# Keller–Dykhne duality: the five-bond cell

## General statement

**Premises.** A layer contains two phases with isotropic, constant conductivities $k_1,k_2>0$.

- The pattern is columnar: it is periodic in the plane and does not vary through the thickness $t$.
- Top and bottom faces are adiabatic, and the heat flow is steady and free of sources.
- Interfaces are perfect: temperature and normal flux are continuous.
- The pattern has square symmetry, so the in-plane conductivity is a scalar $K(k_1,k_2)$. The first argument belongs to the region of phase 1.

**Claim.**
$$K(k_1,k_2)\,K(k_2,k_1)=k_1k_2 .$$

**Proof.** Let $\mathbf E=-\nabla T$ and $\mathbf q=k\mathbf E$. Then $\nabla\times\mathbf E=0$, $\nabla\cdot\mathbf q=0$ and $\langle\mathbf q\rangle=K\langle\mathbf E\rangle$, where $\langle\cdot\rangle$ is the cell average. Let $R(v_x,v_y)=(-v_y,v_x)$ be the quarter turn, and let $\kappa$ be any fixed conductivity, which keeps the units right. Define
$$\mathbf E'=\frac{R\mathbf q}{\kappa},\qquad \mathbf q'=\frac{k_1k_2}{\kappa}R\mathbf E .$$
The turn makes a divergence-free field curl-free and a curl-free field divergence-free. So $\mathbf E'$ is curl-free and $\mathbf q'$ is divergence-free. They obey $\mathbf q'=(k_1k_2/k)\,\mathbf E'$.

The factor $k_1k_2/k$ equals $k_2$ in phase 1 and $k_1$ in phase 2. The primed fields therefore solve the problem with the phases exchanged. Their averages are
$$\langle\mathbf E'\rangle=\frac{K}{\kappa}R\langle\mathbf E\rangle,\qquad \langle\mathbf q'\rangle=\frac{k_1k_2}{\kappa}R\langle\mathbf E\rangle ,$$
so the exchanged layer has conductivity $k_1k_2/K$. ∎

**Corollary.** If the exchange gives the same pattern up to a translation, rotation or reflection, both factors are equal and $K=\sqrt{k_1k_2}$.

## The smallest cell

Take square tungsten pillars (phase 1) in silicon dioxide (phase 2), arranged as a checkerboard. Lines through the centres of the squares are mirror lines. For a mean gradient along $x$, the vertical mirror lines are isothermal and the horizontal ones adiabatic. Four neighbouring square centres bound a square cell with four quadrants, two of each phase on the diagonals.

The model replaces this cell by five bonds:

| Bond | Joins | Conductance |
|---|---|---|
| $a$ | left edge – top node | $k_1t$ |
| $b$ | top node – right edge | $k_2t$ |
| $c$ | left edge – bottom node | $k_2t$ |
| $d$ | bottom node – right edge | $k_1t$ |
| $e$ | top node – bottom node | $k_ct$ |

Bond $e$ stands for the corner where the quadrants meet. With $k_c=k_1$ the pillars are linked by metal; with $k_c=k_2$ they are separated by oxide. The cell is square, so its conductance divided by $t$ is its effective conductivity $K$.

**Solution.** Hold the left edge at $\Theta$ and the right edge at 0. A half turn of the cell exchanges the edges and the nodes, so the nodes are at $\theta\Theta$ (top) and $(1-\theta)\Theta$ (bottom). Heat balance at the top node reads
$$k_1(1-\theta)=k_2\theta+k_c(2\theta-1)\;\Rightarrow\;\theta=\frac{k_1+k_c}{k_1+k_2+2k_c}.$$
The heat entering through $a$ and $c$ gives $K=k_1(1-\theta)+k_2\theta$, hence
$$\boxed{K=\frac{2k_1k_2+k_c(k_1+k_2)}{k_1+k_2+2k_c}}$$

For the two choices of corner,
$$K_{\rm link}=k_1\frac{k_1+3k_2}{3k_1+k_2},\qquad K_{\rm gap}=k_2\frac{3k_1+k_2}{k_1+3k_2}.$$
Exchanging $k_1$ and $k_2$ turns one into the other, and $K_{\rm link}K_{\rm gap}=k_1k_2$. For $k_2/k_1\to0$, $K_{\rm link}\to k_1/3$ (three metal bonds in series) and $K_{\rm gap}/k_2\to3$.

## Same mechanism as in the continuum

Let $j$ be the heat flow per thickness in a bond and $u$ its temperature drop, counted from left to right and, in $e$, from top to bottom. For any five bond conductivities,

- nodes: $j_a=j_b+j_e$ and $j_c+j_e=j_d$;
- loops: $u_a+u_e=u_c$ and $u_b=u_e+u_d$.

Set $u'=j/\kappa$ and $j'=k_1k_2u/\kappa$. The node equations become loop equations and the loop equations become node equations. They describe a bridge fed from top to bottom, with its inner nodes at left and right, and each bond conductivity $k$ replaced by $k_1k_2/k$.

If $J$ is the total flow in the first bridge, the new total drop is $J/\kappa$ and the new total flow is $k_1k_2\Theta/\kappa$. Therefore
$$K_x(\text{original})\,K_y(\text{exchanged})=k_1k_2 .$$
In the checkerboard cell, both directions offer the same two paths, $k_1$ then $k_2$ and $k_2$ then $k_1$, joined by $k_c$. So $K_x=K_y$, which is the model's square symmetry.

## Reaching the square root

The conductance of a finite network of $k_1$ and $k_2$ bonds is a rational function of $k_1$ and $k_2$, by Cramer's rule. The function $\sqrt{k_1k_2}$ is not rational. So no finite network of this kind reproduces the corollary for all $k_1,k_2$.

A nested cell reaches it as a limit. Start with $K_0=k_1$ or $K_0=k_2$, and let the cell of level $n$ serve as the centre bond of level $n+1$:
$$K_{n+1}=\frac{2k_1k_2+K_n(k_1+k_2)}{k_1+k_2+2K_n}.$$
With $s=\sqrt{k_1k_2}$ and $\beta=(\sqrt{k_1}-\sqrt{k_2})/(\sqrt{k_1}+\sqrt{k_2})$, subtracting and adding $s$ gives
$$\frac{K_{n+1}-s}{K_{n+1}+s}=\beta^2\,\frac{K_n-s}{K_n+s}.$$
The starting ratio is $+\beta$ for a metal link and $-\beta$ for an oxide gap. Hence
$$K_n^{\rm link}=s\,\frac{1+\beta^{2n+1}}{1-\beta^{2n+1}},\qquad K_n^{\rm gap}=s\,\frac{1-\beta^{2n+1}}{1+\beta^{2n+1}}.$$
The product is $k_1k_2$ at every level. Since $|\beta|<1$, both sequences tend to $\sqrt{k_1k_2}$, whichever phase fills the innermost corner.

The link and gap curves lie as mirror images on either side of the square root, and the pair for level 4 hugs it down to much smaller $k_2/k_1$ than the pair for level 1 before it too splits. Plotted on logarithmic axes is $K_n/k_1$ against $k_2/k_1$, with the level held fixed at $n=1$ or $n=4$ along each curve, together with the limit $\sqrt{k_1k_2}/k_1$.

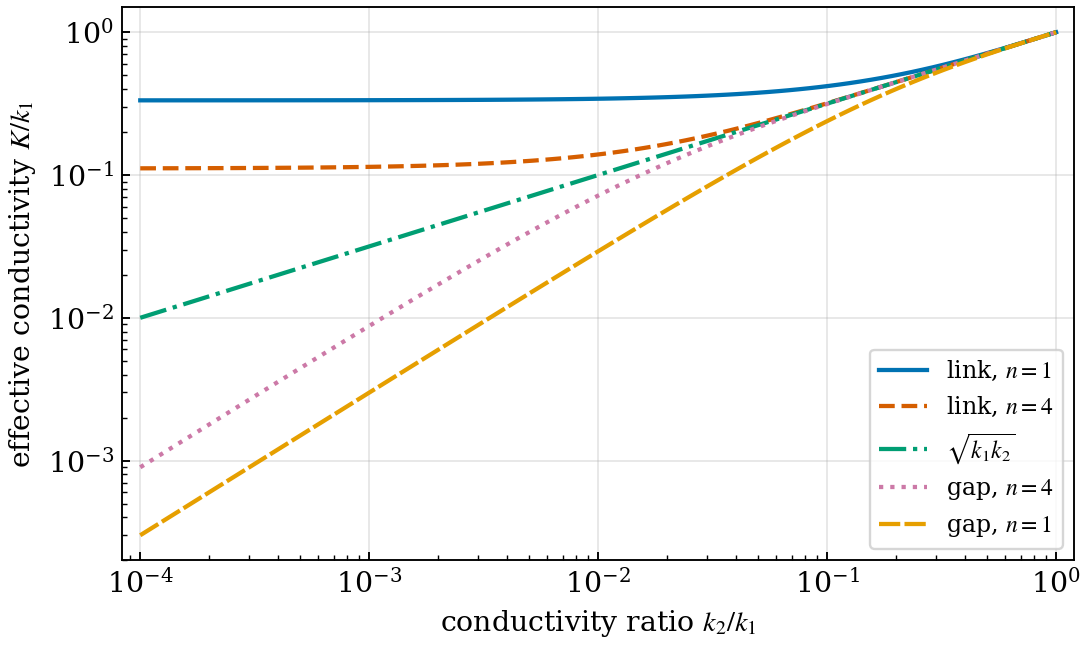

## Numbers

Assumed conductivities of the model are $k_1=$ 150 W/(m K) for the metal and $k_2=$ 1.5 W/(m K) for the oxide. They give $\beta=$ 0.818 and $s=$ 15 W/(m K).

| Level $n$ | $K_n^{\rm link}$ in W/(m K) | $K_n^{\rm gap}$ in W/(m K) | $K_n^{\rm link}K_n^{\rm gap}/(k_1k_2)$ |
|---|---|---|---|
| 1 | 51.3 | 4.38 | 1 |
| 2 | 32.4 | 6.95 | 1 |
| 3 | 24.8 | 9.09 | 1 |
| 4 | 20.9 | 10.8 | 1 |

## Comparison

| | Continuum layer | Five-bond cell |
|---|---|---|
| Exchange | $k\to k_1k_2/k$ at each point | $k\to k_1k_2/k$ in each bond |
| Fields traded | $\mathbf q$ and $\mathbf E$, turned by 90° | $j$ and $u$, bridge turned by 90° |
| Product rule | $K(k_1,k_2)K(k_2,k_1)=k_1k_2$ | $K_{\rm link}K_{\rm gap}=k_1k_2$ |
| Square root | checkerboard | limit of nested cells |

At level 1 the metal link raises the model's conductivity over that of the oxide gap by a factor of 11.7. The product rule fixes the geometric mean of the two values, and the corner sets their ratio.